**Reading layer properties from the stiffness of a copper/polymer stack**

A redistribution stack is modelled as a periodic sequence of continuous copper and polymer sheets. Its effective elastic constants are averages over the sheets. The problem here is the inverse one: the constants of the whole stack are given, and the copper fraction and the moduli of the two layers are sought.

**Problem**

The x₃ axis is normal to the layers. Voigt notation with engineering shear strains is used. The following stiffness readings of a stack were made up for this exercise and rounded as data are. The uncertainties are standard deviations, and the errors are taken as independent.

Constant | Reading (GPa) | Uncertainty (GPa)
C₁₁ | 61.4 | 0.4
C₃₃ | 8.98 | 0.05
C₄₄ | 1.97 | 0.01
C₆₆ | 19.1 | 0.1
C₁₃ | 4.92 | 0.05

The copper is a dense aggregate of randomly oriented grains with the elastic constants of the bulk crystal. At room temperature these are c₁₁ = 168.3 GPa, c₁₂ = 121.2 GPa and c₄₄ = 75.7 GPa (compiled values, Blaschke). Each layer is treated as homogeneous and isotropic, and the layers are perfectly bonded.

Find the shear modulus G₁ of the copper layers, their thickness fraction f, and the shear modulus G₂ and Poisson ratio ν₂ of the polymer. Use the first four readings for the inference and keep C₁₃ as a check. Derive how the errors of the readings carry through.

**The effective constants**

Let λ and G be the Lamé constants of a layer, let M = λ + 2G, and let ⟨ ⟩ denote the thickness average over one period. The macroscopic fields are taken as constant over a period. Equilibrium then makes σ₃₃, σ₁₃ and σ₂₃ the same in all layers, and bonding makes ε₁₁, ε₂₂ and ε₁₂ the same.

Hooke's law for the normal direction, solved for the strain that varies between layers, is

ε₃₃ = σ₃₃/M − (λ/M)(ε₁₁ + ε₂₂).

Its average, solved for σ₃₃, gives

C₃₃ = 1/⟨1/M⟩,  C₁₃ = C₃₃⟨λ/M⟩.

Inserting the same ε₃₃ in the in-plane law gives

σ₁₁ = (M − λ²/M)ε₁₁ + (λ − λ²/M)ε₂₂ + (λ/M)σ₃₃.

Since M² − λ² = 4G(λ + G), averaging this and replacing σ₃₃ by the macroscopic strains yields

C₁₁ = ⟨4G(λ + G)/M⟩ + C₁₃²/C₃₃.

In shear across the layers the stress is common and the strains average. In shear within the plane the strain is common and the stresses average. Hence

C₄₄ = 1/⟨1/G⟩,  C₆₆ = ⟨G⟩.

**What the copper data supply**

A uniform volume strain produces the same pressure in every cubic grain, whatever its orientation. It therefore satisfies equilibrium throughout the aggregate, and the bulk modulus of the aggregate equals that of the crystal:

K = (c₁₁ + 2c₁₂)/3 = 136.9 GPa.

The shear modulus depends on how the grains share the load. The Voigt and Reuss bounds for a random aggregate confine it to

5(c₁₁ − c₁₂)c₄₄/[4c₄₄ + 3(c₁₁ − c₁₂)] ≤ G₁ ≤ (c₁₁ − c₁₂ + 3c₄₄)/5,

that is, between 40.1 and 54.8 GPa. So K is taken as known and G₁ as unknown, with M₁ = K + 4G₁/3. The polymer adds the unknowns G₂ and M₂, and the stack adds f. Four readings face four unknowns.

**Reduction to one equation**

The shear modulus of either layer is a root of

G² − (G₁ + G₂)G + G₁G₂ = 0.

Division by G and averaging give

C₆₆ − (G₁ + G₂) + G₁G₂/C₄₄ = 0.  (1)

This relation no longer contains f. Solved for the polymer modulus, and combined with C₆₆ = fG₁ + (1 − f)G₂, it gives

G₂ = C₄₄(G₁ − C₆₆)/(G₁ − C₄₄),  f = (C₆₆ − G₂)/(G₁ − G₂).  (2)

To bring in C₁₁, set θ = G/M, so that λ/M = 1 − 2θ and (λ + G)/M = 1 − θ. With t = ⟨θ⟩ and w = ⟨Gθ⟩ the remaining constants become

C₁₃ = C₃₃(1 − 2t),  C₁₁ = 4C₆₆ − 4w + C₃₃(1 − 2t)².  (3)

The definition of C₃₃ gives (1 − f)/M₂ = 1/C₃₃ − f/M₁. This removes M₂ from both averages:

t = G₂/C₃₃ + x,  w = G₂²/C₃₃ + (G₁ + G₂)x,

where x = f(G₁ − G₂)/M₁ = (C₆₆ − G₂)/M₁.

Insertion in (3) cancels the terms in G₂²/C₃₃ and leaves

C₁₁ = C₃₃ + 4x[M₁ − G₁ + G₂ − C₃₃(1 − x)],  (4)

C₁₃ = C₃₃(1 − 2x) − 2G₂.  (5)

With (2) for G₂, equation (4) has G₁ as its one unknown.

**Errors and uniqueness**

Small changes of the readings are followed to first order, with K held fixed. Differentiating the averages for C₆₆ and 1/C₄₄ gives

dC₆₆ = (G₁ − G₂)df + f dG₁ + (1 − f)dG₂,

dC₄₄/C₄₄² = (1/G₂ − 1/G₁)df + f dG₁/G₁² + (1 − f)dG₂/G₂².

Subtracting G₁G₂ times the second line from the first removes df. Subtracting G₂² times the second line removes dG₂. The results are

dG₂ = α dC₄₄ − β dC₆₆ + γ dG₁,  (6)

α = G₁G₂²/[C₄₄²(G₁ − C₆₆)],  β = G₂/(G₁ − C₆₆),  γ = fG₂/[(1 − f)G₁],

df = G₁[dC₆₆ − (G₂/C₄₄)² dC₄₄]/(G₁ − G₂)² − f(G₁ + G₂)dG₁/[G₁(G₁ − G₂)].  (7)

In (6) the identity G₁ − C₆₆ = (1 − f)(G₁ − G₂) was used.

Next differentiate (4), with dM₁ = (4/3)dG₁ and M₁dx = dC₆₆ − dG₂ − x dM₁. Define

P = M₁ − G₁ + G₂ − C₃₃(1 − 2x),  Q = P/M₁ − x.

Then

dC₁₁ = (1 − 2x)²dC₃₃ + (4P/M₁)dC₆₆ − 4Q dG₂ − (4x/3)(4P/M₁ − 1)dG₁.

Substituting (6) and collecting dG₁ gives

A dG₁ = −dC₁₁ + (1 − 2x)²dC₃₃ − 4Qα dC₄₄ + (4P/M₁ + 4Qβ)dC₆₆,  (8)

A = (4x/3)(4P/M₁ − 1) + 4Qγ.

The sign of A settles uniqueness. At fixed C₃₃, C₄₄ and C₆₆, the C₁₁ predicted by (4) has slope −A in G₁. For any trial value G₁ > C₆₆ > C₄₄, equation (2) gives 0 < G₂ < C₄₄ and 0 < f < 1, so x and γ are positive. Moreover P > K + G₁/3 − C₃₃. This makes 4P > M₁ if C₃₃/K < 3/4, and P > xM₁ if C₃₃ + C₆₆ < K. Both conditions hold for the readings. Hence A > 0, the predicted C₁₁ falls steadily with G₁, and there is at most one solution.

**Solution for the readings**

At the Reuss bound for G₁, equation (4) predicts C₁₁ = 63.2 GPa. At the Voigt bound it predicts 59.2 GPa. The reading lies between them, so the solution lies between the bounds. Solving (4) numerically gives

G₁ = 46.1 GPa.

Equation (2) then gives G₂ = 1.21 GPa and f = 0.398. The polymer's longitudinal modulus follows from C₃₃:

M₂ = (1 − f)/(1/C₃₃ − f/M₁) = 5.50 GPa.

With r = G₂/M₂, its Poisson ratio is

ν₂ = (1 − 2r)/[2(1 − r)] = 0.360.

**Uncertainties of the inferred values**

The errors of G₁, G₂ and f follow from (6) to (8). For the Poisson ratio, the two series averages give

r = (1/C₃₃ − f/M₁)/(1/C₄₄ − f/G₁).

Its logarithmic derivative is

dr/r = −M₂dC₃₃/[(1 − f)C₃₃²] + G₂dC₄₄/[(1 − f)C₄₄²] + (G₂/G₁ − M₂/M₁)df/(1 − f) + [f/(1 − f)][4M₂/(3M₁²) − G₂/G₁²]dG₁,  (9)

and dν₂ = −dr/[2(1 − r)²].

The total derivatives are formed before any squares are taken: dG₁ from (8) is inserted in (6), (7) and (9), and df from (7) in (9). In this way a reading that acts along several routes keeps its signs. The table lists the shift of each inferred value when one reading rises by its standard uncertainty. The last row is the root of the sum of squares.

Reading raised | G₁ (GPa) | f | G₂ (GPa) | ν₂
C₁₁ | −1.4 | 0.013 | −0.025 | −5.9 × 10⁻⁵
C₃₃ | 0.12 | −0.0011 | 0.0021 | 0.0010
C₄₄ | −0.059 | 4.5 × 10⁻⁴ | 0.0054 | −9.3 × 10⁻⁴
C₆₆ | 1.1 | −0.0077 | 0.015 | 4.6 × 10⁻⁵
Standard uncertainty | 1.8 | 0.015 | 0.029 | 0.0014

The results are therefore

G₁ = 46.1 ± 1.8 GPa,
f = 0.398 ± 0.015,
G₂ = 1.21 ± 0.03 GPa,
ν₂ = 0.360 ± 0.001.

The linear step can be tested by solving (4) again with C₁₁ raised by its standard uncertainty. G₁ then shifts by −1.41 GPa, against −1.44 GPa from (8).

A relative uncertainty of 0.65 % in C₁₁ and 0.52 % in C₆₆ has grown to 3.9 % in G₁. At fixed C₃₃, C₄₄ and C₆₆, a change of G₁ changes C₁₁ by −A times as much, with A = 0.28. Since A is less than 1, the division by A in (8) enlarges the errors.

This enlargement can be seen by solving (4) graphically: the predicted C₁₁ is plotted against G₁ between the Reuss and Voigt bounds, with K = 136.9 GPa, C₃₃ = 8.98 GPa, C₄₄ = 1.97 GPa and C₆₆ = 19.1 GPa held fixed. The curve falls so gently that the narrow band of one standard uncertainty, 0.4 GPa on either side of the C₁₁ reading, admits values of G₁ from 44.7 to 47.6 GPa.

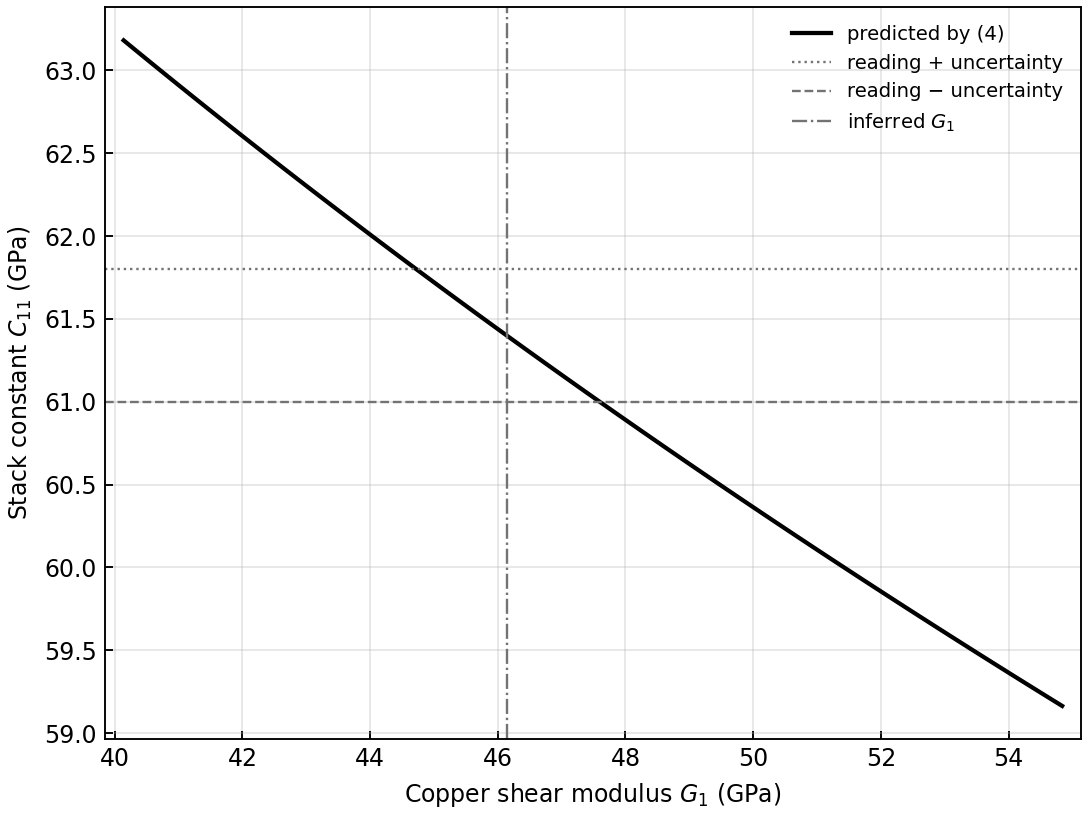

The errors of G₁ and f are negatively correlated. Their correlation coefficient, the sum of the products of their table entries divided by the product of their standard uncertainties, is −0.99. The product fG₁, which is the copper contribution to C₆₆, has a relative uncertainty of 0.48 %.

The Poisson ratio behaves differently. Written as

r = (C₄₄/C₃₃)(1 − fC₃₃/M₁)/(1 − fC₄₄/G₁),

the ratio r consists of C₄₄/C₃₃ and two copper corrections, fC₃₃/M₁ = 0.018 and fC₄₄/G₁ = 0.017, which act in opposite directions. The relative uncertainty of ν₂ is 0.39 %, smaller than that of G₁.

**The reading kept back**

Equation (5) with the inferred values predicts C₁₃ = 4.95 GPa. The reading is 4.92 GPa, and the difference is smaller than the reading's own uncertainty of 0.05 GPa. The fifth reading is thus consistent with two isotropic layers and the copper bulk modulus.

**Could the fifth reading replace the bulk modulus?**

Without K there are five unknowns, and the stack supplies five constants. Multiply the quadratic relation for G by θ/G and average it. Since θ/G = 1/M,

w − (G₁ + G₂)t + G₁G₂/C₃₃ = 0.

Eliminating G₁ + G₂ with (1) gives

w − tC₆₆ = G₁G₂(t/C₄₄ − 1/C₃₃).  (10)

By (3), t = (1 − C₁₃/C₃₃)/2 and w = C₆₆ − (C₁₁ − C₁₃²/C₃₃)/4, so (10) would yield G₁G₂ from the stack's constants. But its left side is a covariance,

w − tC₆₆ = f(1 − f)(G₁ − G₂)(θ₁ − θ₂).

If θ₁ = θ₂, which means equal Poisson ratios, both sides of (10) vanish and G₁G₂ is undetermined.

For the present readings the left side is 0.11 GPa. The errors of C₁₁ and C₆₆, which enter it with the coefficients −1/4 and 1 − t, already give it a standard uncertainty of 0.13 GPa. The independent errors of C₁₃ and C₃₃ can add to this but not reduce it. The left side is thus smaller than its uncertainty, and the five readings by themselves do not determine G₁G₂ usefully. In this inversion the bulk modulus of copper supplies the missing information.